# Classical S-matrix and complex trajectories for forbidden transitions

A collision changes the quantum number of an internal motion from $n_1$ to $n_2$. The transition is *classically allowed* if a real trajectory connects the corresponding actions, and *classically forbidden* if none does. We express the transition amplitude through trajectories, continue it to complex trajectories in the forbidden case, and evaluate it for a forced oscillator, whose quantum solution provides a comparison.

## Conventions and premises

The internal motion has one degree of freedom, with action $J$, angle $w$, free Hamiltonian $H_0(J)$ and frequency $\omega=dH_0/dJ$. We work in the interaction picture, where the angle $q=w-\omega t$ is constant in free motion and the Hamiltonian is the interaction $V$. We write

$$J=\hbar\nu,\qquad \nu=n+\tfrac12,\qquad p=\hbar n .$$

The variable $n$ is continuous along a trajectory, while the labels $n_1$ and $n_2$ are non-negative integers. Since $p$ differs from $J$ by a constant, $q$ and $p$ are canonical:

$$\dot q=\frac{\partial V}{\partial p},\qquad \dot p=-\frac{\partial V}{\partial q}. \tag{1}$$

A trajectory starts at time $t_1$ with $n=n_1$ and angle $q_1$. Its values of $n$ and $q$ at time $t_2$ are denoted $N(q_1)$ and $Q(q_1)$. Thus $N'=dN/dq_1$ is the derivative $\partial n_2/\partial q_1$ at fixed $n_1$.

The premises are these.

1. The collision partner follows a prescribed path, so that $V(p,q,t)$ is a given function. It is real for real arguments, analytic in $p$ and $q$, and $2\pi$-periodic in $q$. It vanishes outside $t_1<t<t_2$; for an exponentially decaying interaction we let $t_1\to-\infty$ and $t_2\to\infty$.
2. The internal states are represented by $(2\pi)^{-1/2}e^{inq}$, with $\hat p=-i\hbar\,\partial_q$, and $\hat V$ is obtained by symmetric ordering. We keep the leading order as $\hbar\to0$ at fixed actions and disregard the lower bound on $n$ in this representation.
3. Real trajectories with the same $n_1$ do not cross in angle: $\partial q(t)/\partial q_1>0$ throughout the collision.
4. The roots of $N(q_1)=n_2$ are simple, $N'\neq0$, and isolated, meaning that their action integrals differ by much more than $\hbar$.

A fifth premise is added when the roots become complex.

## The wave function carried by trajectories

The state that starts as $\psi(q,t_1)=(2\pi)^{-1/2}e^{in_1q}$ evolves by $i\hbar\,\partial_t\psi=\hat V\psi$. The S-matrix element is its projection on the final state,

$$S_{n_2n_1}=\frac{1}{\sqrt{2\pi}}\int_0^{2\pi}e^{-in_2q}\,\psi(q,t_2)\,dq, \tag{2}$$

and the transition probability is $P=|S_{n_2n_1}|^2$.

Put $\psi=Ae^{iW/\hbar}$ with real $A$ and $W$. A term $g(q)p^j$ of $V$ becomes the operator $\tfrac12(g\hat p^j+\hat p^jg)$. Applying the product rule to each such term and collecting powers of $\hbar$ gives

$$\hat V\psi=e^{iW/\hbar}\left[VA-i\hbar\left(u\,\partial_qA+\tfrac12A\,\partial_qu\right)+O(\hbar^2)\right]. \tag{3}$$

Here $V$ and $u=\partial V/\partial p$ are evaluated at $p=\partial_qW$, and $\partial_qu$ includes the dependence on $q$ through $p$. The other side of the Schrödinger equation is $e^{iW/\hbar}(-A\,\partial_tW+i\hbar\,\partial_tA)$. Equating the terms of order $\hbar^0$ and $\hbar^1$, and multiplying the latter by twice the amplitude $A$, we obtain

$$\partial_tW+V(\partial_qW,q,t)=0,\qquad \partial_tA^2+\partial_q(uA^2)=0. \tag{4}$$

The first is the Hamilton–Jacobi equation. Its derivative with respect to $q$ reads $\partial_tp+u\,\partial_qp=-\partial V/\partial q$, so along a curve with $\dot q=u$ the momentum $p=\partial_qW$ obeys (1). These curves are therefore the classical trajectories, and along them $dW/dt=p\dot q-V$. Starting from $W=\hbar n_1q_1$ and integrating by parts,

$$W(Q,t_2)=\hbar n_1q_1+\int_{t_1}^{t_2}(p\dot q-V)\,dt=\hbar NQ+\Phi, \tag{5}$$

where the action integral is

$$\Phi=-\int_{t_1}^{t_2}(q\dot p+V)\,dt. \tag{6}$$

The second equation in (4) is a continuity equation: the weight $A^2dq$ between neighbouring trajectories is conserved. Initially this weight is $dq_1/2\pi$, so at the end $A^2=1/(2\pi Q')$. By premise 3, each final angle $q_2=Q(q_1)$ is reached by one trajectory, and (2) becomes

$$S_{n_2n_1}=\frac1{2\pi}\int_0^{2\pi}\frac{e^{if(q_2)}}{\sqrt{Q'}}\,dq_2,\qquad f(q_2)=\frac{W(q_2,t_2)}{\hbar}-n_2q_2. \tag{7}$$

## The classical S-matrix

At fixed actions $f$ is proportional to $1/\hbar$, so the method of stationary phase gives the leading order of (7). Increasing $q_1$ by $2\pi$ increases $q_2$ by $2\pi$ and $f$ by $2\pi(n_1-n_2)$. The integrand is therefore periodic, and the end points contribute nothing. From $\partial_qW=\hbar N$ we have

$$\frac{df}{dq_2}=N-n_2,\qquad \frac{d^2f}{dq_2^2}=\frac{N'}{Q'}. \tag{8}$$

The stationary points are the trajectories that satisfy

$$N(q_1)=n_2. \tag{9}$$

These trajectories have quantised actions at both ends, and (5) shows that $f=\Phi/\hbar$ on them. Expanding $f$ to second order in the distance $y$ from a stationary point, we find the prefactor

$$\frac{1}{2\pi\sqrt{Q'}}\int_{-\infty}^{\infty}\exp\left(\frac{iN'y^2}{2Q'}\right)dy=\frac{1}{2\pi\sqrt{Q'}}\left(\frac{2\pi Q'}{-iN'}\right)^{1/2}=(-2\pi iN')^{-1/2}.$$

The factor $Q'$ cancels. By premise 4 the stationary points contribute separately, and their sum is the **classical S-matrix**,

$$\boxed{S_{n_2n_1}=\sum_{N(q_1)=n_2}\left(-2\pi i\,\frac{\partial n_2}{\partial q_1}\right)^{-1/2}e^{i\Phi/\hbar}} \tag{10}$$

The square root is the principal one. It supplies a phase $e^{i\pi/4}$ for $N'>0$ and $e^{-i\pi/4}$ for $N'<0$.

Each term has squared modulus $1/(2\pi|N'|)$. This is the classical probability per unit $n_2$, because a uniform ensemble puts the weight $dq_1/2\pi$ into the interval $dn_2=|N'|\,dq_1$. The cross terms in $|S_{n_2n_1}|^2$ describe interference between trajectories.

Now let $n_2$ vary continuously along one root. Since $f$ is stationary in $q_2$, the shift of the root does not change it to first order, and its explicit dependence on $n_2$ gives

$$\frac{d\Phi}{dn_2}=-\hbar q_2. \tag{11}$$

## Complex trajectories

For real $q_1$ the function $N$ is continuous and periodic, so it has a maximum and a minimum. If $n_2$ lies outside this range, (9) has no real root and the transition is forbidden. The quantum amplitude (2) is still defined.

Because $V$ is analytic, (1) can be integrated in real time from a complex initial angle as long as the trajectory meets no singularity, and this continues $N$, $Q$ and $\Phi$ analytically. A complex root of (9) defines a *complex trajectory*. Its action is real at both ends, while its angle, and its action during the collision, are complex. We add the premise:

5. In the forbidden case, the path of integration in (2) can be deformed so that one complex saddle point dominates the integral, and the integrand has the continued form (7) near that point.

The method of steepest descent then leads to the same Gaussian integral as before, and the amplitude is the single term of (10) that belongs to this saddle.

The equations of motion are real, so the complex conjugate of a root is also a root, with action $\Phi^*$. The two terms contain the factors $e^{\mp\operatorname{Im}\Phi/\hbar}$. One of them grows without bound as $\hbar\to0$, which would violate $|S_{n_2n_1}|\le1$. The dominant saddle must therefore have $\operatorname{Im}\Phi>0$, and

$$\boxed{P_{\rm sc}=\frac{\exp(-2\operatorname{Im}\Phi/\hbar)}{2\pi\,|\partial n_2/\partial q_1|}} \tag{12}$$

The probability has the classical form, evaluated at the complex root, multiplied by an exponential tunnelling factor. By (11), the exponent changes with $n_2$ at a rate set by the imaginary part of the final angle.

## The forced oscillator

### Trajectories

Take an oscillator of mass $m$, coordinate $x$ and momentum $p_x$, driven by a force $F(t)$:

$$H=\frac12\left(\frac{p_x^2}{m}+m\omega^2x^2\right)-F(t)\,x .$$

Introduce the amplitudes

$$b=\frac{m\omega x+ip_x}{\sqrt{2\hbar m\omega}}\,e^{i\omega t}=\sqrt\nu\,e^{-iq},\qquad \bar b=\sqrt\nu\,e^{iq}.$$

They are complex conjugates on a real trajectory and independent on a complex one. In both cases $\nu=b\bar b$ and $\nu\dot q=\tfrac i2(\bar b\dot b-b\dot{\bar b})$. Substituting $x=\sqrt{\hbar/(2\omega m)}\,(be^{-i\omega t}+\bar be^{i\omega t})$ into $V=-Fx$ gives

$$V=i\hbar(\bar b\dot\beta-b\dot\beta^*),\qquad \beta(t)=\frac{i}{\sqrt{2\hbar m\omega}}\int_{t_1}^{t}F(t')e^{i\omega t'}dt'. \tag{13}$$

In these variables (1) reads $i\hbar\dot b=\partial V/\partial\bar b$ and $i\hbar\dot{\bar b}=-\partial V/\partial b$. With $\nu_1=n_1+\tfrac12$, the solution is

$$b(t)=\sqrt{\nu_1}\,e^{-iq_1}+\beta(t),\qquad \bar b(t)=\sqrt{\nu_1}\,e^{iq_1}+\beta^*(t). \tag{14}$$

A shift of the origin of time multiplies $\beta$ by a phase. We choose the origin so that $\beta(t_2)=\sqrt\varepsilon$ is real and positive, where

$$\varepsilon=\frac{1}{2\hbar m\omega}\left|\int_{t_1}^{t_2}F(t)e^{i\omega t}dt\right|^2. \tag{15}$$

Multiplying the two equations (14) at $t_2$, we obtain

$$N(q_1)=n_1+\varepsilon+2\sqrt{\varepsilon\left(n_1+\tfrac12\right)}\,\cos q_1. \tag{16}$$

The average over $q_1$ shows that $\varepsilon$ is the mean energy transfer in units of $\hbar\omega$.

Differentiating (14) with respect to $q_1$ gives, on a real trajectory,

$$\nu\,\frac{\partial q}{\partial q_1}=\nu_1+\sqrt{\nu_1}\operatorname{Re}\left(e^{iq_1}\beta\right).$$

Premise 3 therefore holds if $|\beta(t)|^2<\nu_1$ throughout the pulse. We assume this now, and reduce it below to $\varepsilon<\nu_1$.

### The action integral

Since $\dot b=\dot\beta$ and $\dot{\bar b}=\dot\beta^*$, equation (13) gives $V=2\hbar\nu\dot q$ along a trajectory. Put $\dot p=\hbar\dot\nu$ in (6) and integrate by parts. On a root, with $\nu_2=n_2+\tfrac12$,

$$\frac\Phi\hbar=\nu_1q_1-\nu_2q_2-\int_{t_1}^{t_2}\nu\dot q\,dt .$$

Inserting (14), the last term with its sign is

$$-\frac i2\int_{t_1}^{t_2}(\bar b\dot\beta-b\dot\beta^*)\,dt=\sqrt{\varepsilon\nu_1}\,\sin q_1+\chi,\qquad \chi=\int_{t_1}^{t_2}\operatorname{Im}(\beta^*\dot\beta)\,dt .$$

Hence

$$\frac\Phi\hbar=\nu_1q_1-\nu_2q_2+\sqrt{\varepsilon\nu_1}\,\sin q_1+\chi. \tag{17}$$

The phase $\chi$ is real and common to all trajectories, so it drops out of the probabilities. With $k=n_2-n_1$, equations (16) and (14) fix the two angles:

$$\cos q_1=\frac{k-\varepsilon}{2\sqrt{\varepsilon\nu_1}},\qquad \cos q_2=\frac{k+\varepsilon}{2\sqrt{\varepsilon\nu_2}},\qquad \sqrt{\nu_2}\sin q_2=\sqrt{\nu_1}\sin q_1. \tag{18}$$

### Allowed transitions

For $|k-\varepsilon|<2\sqrt{\varepsilon\nu_1}$ there are two real roots, $\pm(q_1,q_2)$, with $q_1$ and $q_2$ between $0$ and $\pi$. Their slopes are $N'=\mp D$ and their phases are $\Phi/\hbar=\chi\pm\varphi$, where

$$D=\sqrt{4\varepsilon\nu_1-(k-\varepsilon)^2},\qquad \varphi=\nu_1q_1-\nu_2q_2+\tfrac12D .$$

The two terms of (10) are $(2\pi D)^{-1/2}e^{i\chi}e^{\pm i(\varphi-\pi/4)}$, and their sum is

$$S_{n_2n_1}=e^{i\chi}\sqrt{\frac{2}{\pi D}}\,\cos\left(\varphi-\frac\pi4\right). \tag{19}$$

At the upper classical limit, $k=\varepsilon+2\sqrt{\varepsilon\nu_1}$, the roots merge at $q_1=0$, and both $D$ and $\varphi$ vanish. At the lower limit, $k=\varepsilon-2\sqrt{\varepsilon\nu_1}$, they merge at $q_1=q_2=\pi$, and both $D$ and $\varphi+\pi k$ vanish. By (17), the action integral of the root $q_1$ differs from that of $-q_1$ by $2\hbar\varphi$, and from that of $2\pi-q_1$ by $2\hbar(\varphi+\pi k)$. Premise 4 therefore requires both $\varphi\gg1$ and $\varphi+\pi k\gg1$.

### Forbidden excitation

Above this limit (18) requires $\cos q_1>1$, and the roots lie on the imaginary axis. Take $q_1=-i\theta_1$ and $q_2=-i\theta_2$ with $\theta_1>0$; the last relation in (18) then makes $\theta_2>0$. The slope is

$$N'=2i\sqrt{\varepsilon\nu_1}\,\sinh\theta_1=i\Delta,\qquad \Delta=\sqrt{(k-\varepsilon)^2-4\varepsilon\nu_1}. \tag{20}$$

Adding the hyperbolic cosines and sines that follow from (18),

$$e^{\theta_1}=\frac{k-\varepsilon+\Delta}{2\sqrt{\varepsilon\nu_1}},\qquad e^{\theta_2}=\frac{k+\varepsilon+\Delta}{2\sqrt{\varepsilon\nu_2}}. \tag{21}$$

Equation (17) becomes $\Phi/\hbar=\chi+iK$, with

$$K=\nu_2\theta_2-\nu_1\theta_1-\tfrac12\Delta. \tag{22}$$

At the classical limit $\theta_1=\theta_2=\Delta=0$, so $K=0$. Beyond it (11) gives $dK/dn_2=\theta_2>0$. Thus $K$ is positive and we have chosen the decaying root. Since $-2\pi iN'=2\pi\Delta$, the amplitude is $e^{i\chi}e^{-K}/\sqrt{2\pi\Delta}$, and

$$P_{\rm sc}=\frac{\left(e^{-K}\right)^2}{2\pi\Delta}=\frac{\exp(\Delta+2\nu_1\theta_1-2\nu_2\theta_2)}{2\pi\Delta}. \tag{23}$$

The actions of the two conjugate roots differ by $2i\hbar K$, so premise 4 here requires $K\gg1$.

## Comparison with the quantum solution

In the quantum problem $b$ and $\bar b$ become ladder operators with $[\hat b,\hat b^\dagger]=1$. By (13) the propagator obeys $\dot U=(\dot\beta\hat b^\dagger-\dot\beta^*\hat b)U$. The commutator of this generator at two different times is a number, so the Magnus expansion ends at its second term, which equals $i\chi$. The Baker–Campbell–Hausdorff formula then gives

$$U=e^{i\chi}e^{\sqrt\varepsilon(\hat b^\dagger-\hat b)}=e^{i\chi}e^{-\varepsilon/2}\,e^{\sqrt\varepsilon\,\hat b^\dagger}e^{-\sqrt\varepsilon\,\hat b}.$$

Expand the last two exponentials. For $k\ge0$, the terms that lower $j$ times and then raise $k+j$ times connect $n_1$ to $n_2$, so

$$S^{\rm qm}_{n_2n_1}=e^{i\chi}e^{-\varepsilon/2}\varepsilon^{k/2}\sqrt{n_1!\,n_2!}\;\sum_{j=0}^{n_1}\frac{(-\varepsilon)^j}{j!\,(k+j)!\,(n_1-j)!}. \tag{24}$$

For $n_1=0$ the sum has one term, and the probability is the Poisson distribution

$$P_{\rm qm}=\frac{\varepsilon^{n_2}e^{-\varepsilon}}{n_2!}. \tag{25}$$

Equation (24) shows that all pulses with the same $\varepsilon$ give the same probabilities. We may therefore replace a given pulse by a short kick of equal $\varepsilon$, for which $\beta$ moves along a straight line from $0$ to $\sqrt\varepsilon$. For the probabilities, premise 3 is thus met whenever $\varepsilon<\nu_1$.

To compare the tails, let $k\to\infty$ at fixed $\varepsilon$ and $n_1$. Then $\Delta=k-\varepsilon+O(k^{-1})$, and (21) gives

$$e^{\theta_1}=\frac{k}{\sqrt{\varepsilon\nu_1}}\left[1+O(k^{-1})\right],\qquad e^{\theta_2}=\frac{k}{\sqrt{\varepsilon\nu_2}}\left[1+O(k^{-2})\right].$$

The second expression is raised to the power $-2\nu_2$ in (23), which leaves a relative error $O(k^{-1})$. To this accuracy,

$$P_{\rm sc}\simeq e^{-\varepsilon}\varepsilon^k\,\frac{e^{k}\,\nu_2^{\nu_2}}{2\pi\,\nu_1^{\nu_1}\,k^{2k+1}}.$$

In (24) each term of the sum is smaller than the preceding one by a factor $O(k^{-1})$. We keep $j=0$ and use Stirling's formula in the forms $(k!)^2\simeq2\pi k^{2k+1}e^{-2k}$ and $n_2!\simeq\sqrt{2\pi}\,\nu_2^{\nu_2}e^{-\nu_2}$:

$$P_{\rm qm}\simeq e^{-\varepsilon}\varepsilon^k\frac{n_2!}{n_1!\,(k!)^2}\simeq e^{-\varepsilon}\varepsilon^k\,\frac{e^{k-\nu_1}\,\nu_2^{\nu_2}}{\sqrt{2\pi}\,n_1!\,k^{2k+1}}.$$

The dependence on $k$ and $\varepsilon$ is the same in both expressions, and

$$\lim_{n_2\to\infty}\frac{P_{\rm sc}}{P_{\rm qm}}=\frac{n_1!\,e^{\nu_1}}{\sqrt{2\pi}\,\nu_1^{\nu_1}}. \tag{26}$$

By Stirling's formula this constant tends to one for large $n_1$. For $n_1=0$ it is $\sqrt{e/\pi}$ = 0.930. A single complex trajectory therefore reproduces the Poisson tail up to this constant factor.

## Illustration: CO scattering from a stiff LiF surface

We model CO as a structureless particle of mass $M$ = 28 amu, arriving along the surface normal with energy $E=\tfrac12Mv^2$ = 1.5 eV. The surface is represented by one harmonic oscillator, initially in its ground state, with an assumed mass $m$ = 20 amu. As a further assumption, the oscillator is given the longitudinal optical wavenumber of bulk LiF, 657.121 cm⁻¹ (compiled value, arXiv:2311.05107), so that $\hbar\omega$ = 81.5 meV. The results below belong to this model.

Let $Z$ be the height of the molecule and $x$ the outward displacement of the oscillator. The repulsion is $U_0e^{-\kappa(Z-x)}$, with an assumed $\kappa$ = 2 Å⁻¹. The model keeps the term linear in $x$ and prescribes $Z(t)$ as the motion at $x=0$.

Measure time from the turning point $Z_0$, where $U_0e^{-\kappa Z_0}=E$; the choice of origin does not affect (15). Energy conservation, $\tfrac12M\dot Z^2+U_0e^{-\kappa Z}=E$, is satisfied by

$$Z=Z_0+\frac2\kappa\ln\cosh\frac{\kappa vt}{2}.$$

The force on the oscillator is then

$$F(t)=-\kappa U_0e^{-\kappa Z}=-\kappa E\operatorname{sech}^2\frac{\kappa vt}{2}.$$

Its Fourier transform requires $I(\lambda)=\int_{-\infty}^{\infty}e^{i\lambda s}\operatorname{sech}^2(s)\,ds$. Close the contour along $\operatorname{Im}s=\pi$. It encloses a double pole at $s=i\pi/2$ with residue $-i\lambda e^{-\pi\lambda/2}$, so

$$(1-e^{-\pi\lambda})\,I=2\pi\lambda e^{-\pi\lambda/2},\qquad I=\frac{\pi\lambda}{\sinh(\pi\lambda/2)}.$$

With $s=\kappa vt/2$ and $\lambda=2\omega/\kappa v$, equation (15) becomes

$$\varepsilon=4\,\frac Mm\,\frac{E}{\hbar\omega}\left(\frac{\xi}{\sinh\xi}\right)^2,\qquad \xi=\frac{\pi\omega}{\kappa v}. \tag{27}$$

At large $\xi$ the last factor falls as $4\xi^2e^{-2\xi}$. Here $v$ = 3220 m/s, $\xi$ = 6.05 and $\varepsilon$ = 0.0843, which satisfies $\varepsilon<\nu_1=\tfrac12$.

By (16), the largest final value of $n$ on a real trajectory is $\varepsilon+\sqrt{2\varepsilon}$ = 0.495. This is less than one, so every excitation is classically forbidden, although the collision energy amounts to 18.4 quanta. The table gives the complex root $q_1=-i\theta_1$ and the probability from (20)–(23), together with the Poisson value (25).

| $n_2$ | $\theta_1$ | $\Delta$ | $K$ | $P_{\rm sc}$ | $P_{\rm qm}$ | $P_{\rm sc}/P_{\rm qm}$ |
|---|---|---|---|---|---|---|
| 1 | 1.44 | 0.818 | 0.347 | 0.0972 | 0.0775 | 1.255 |
| 2 | 2.22 | 1.87 | 1.60 | 0.00344 | 0.00327 | 1.051 |
| 3 | 2.65 | 2.89 | 3.20 | 9.23 × 10⁻⁵ | 9.18 × 10⁻⁵ | 1.005 |
| 4 | 2.95 | 3.89 | 4.99 | 1.90 × 10⁻⁶ | 1.94 × 10⁻⁶ | 0.984 |
| 5 | 3.17 | 4.90 | 6.92 | 3.17 × 10⁻⁸ | 3.26 × 10⁻⁸ | 0.972 |

The largest relative deviation in the table is at $n_2=1$, where $K<1$ and the conjugate roots are not isolated in the sense of premise 4. The elastic channel also violates that premise: its two real roots have $\varphi$ = 0.408, and (19) gives a probability of 1.37, which exceeds one, against the quantum value 0.919.

From $n_2=2$ to $n_2=5$ the exponent $K$ exceeds one and grows. Over this range the quantum probability falls by a factor of 1.0 × 10⁵, and the complex trajectory reproduces it with a relative error below one tenth. The ratio decreases towards the limit $\sqrt{e/\pi}$ given by (26).

The ratio $P_{\rm sc}/P_{\rm qm}$ is plotted against $n_2$ for $n_1=0$ and $\varepsilon$ = 0.0843, with $n_2!$ in (25) continued as $\Gamma(n_2+1)$ between the integers. It falls steeply from 1.255 at $n_2=1$, passes through one between $n_2=3$ and $n_2=4$, and levels off towards 0.930. The close agreement at $n_2=3$ thus comes from this crossing, and far in the tail the complex trajectory underestimates the probability by a constant factor.

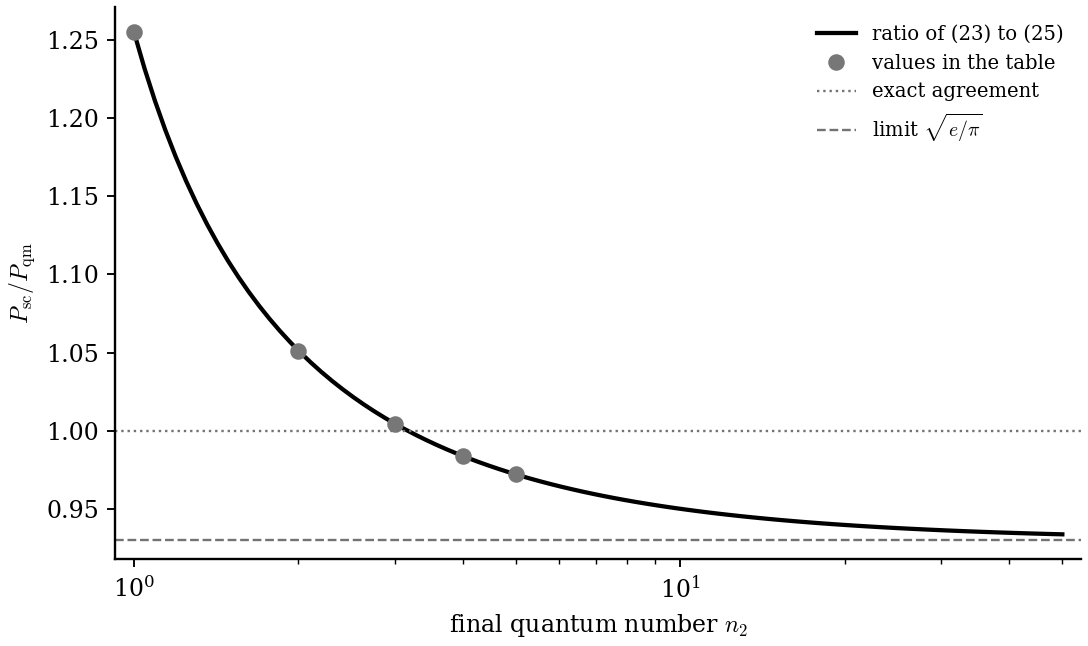

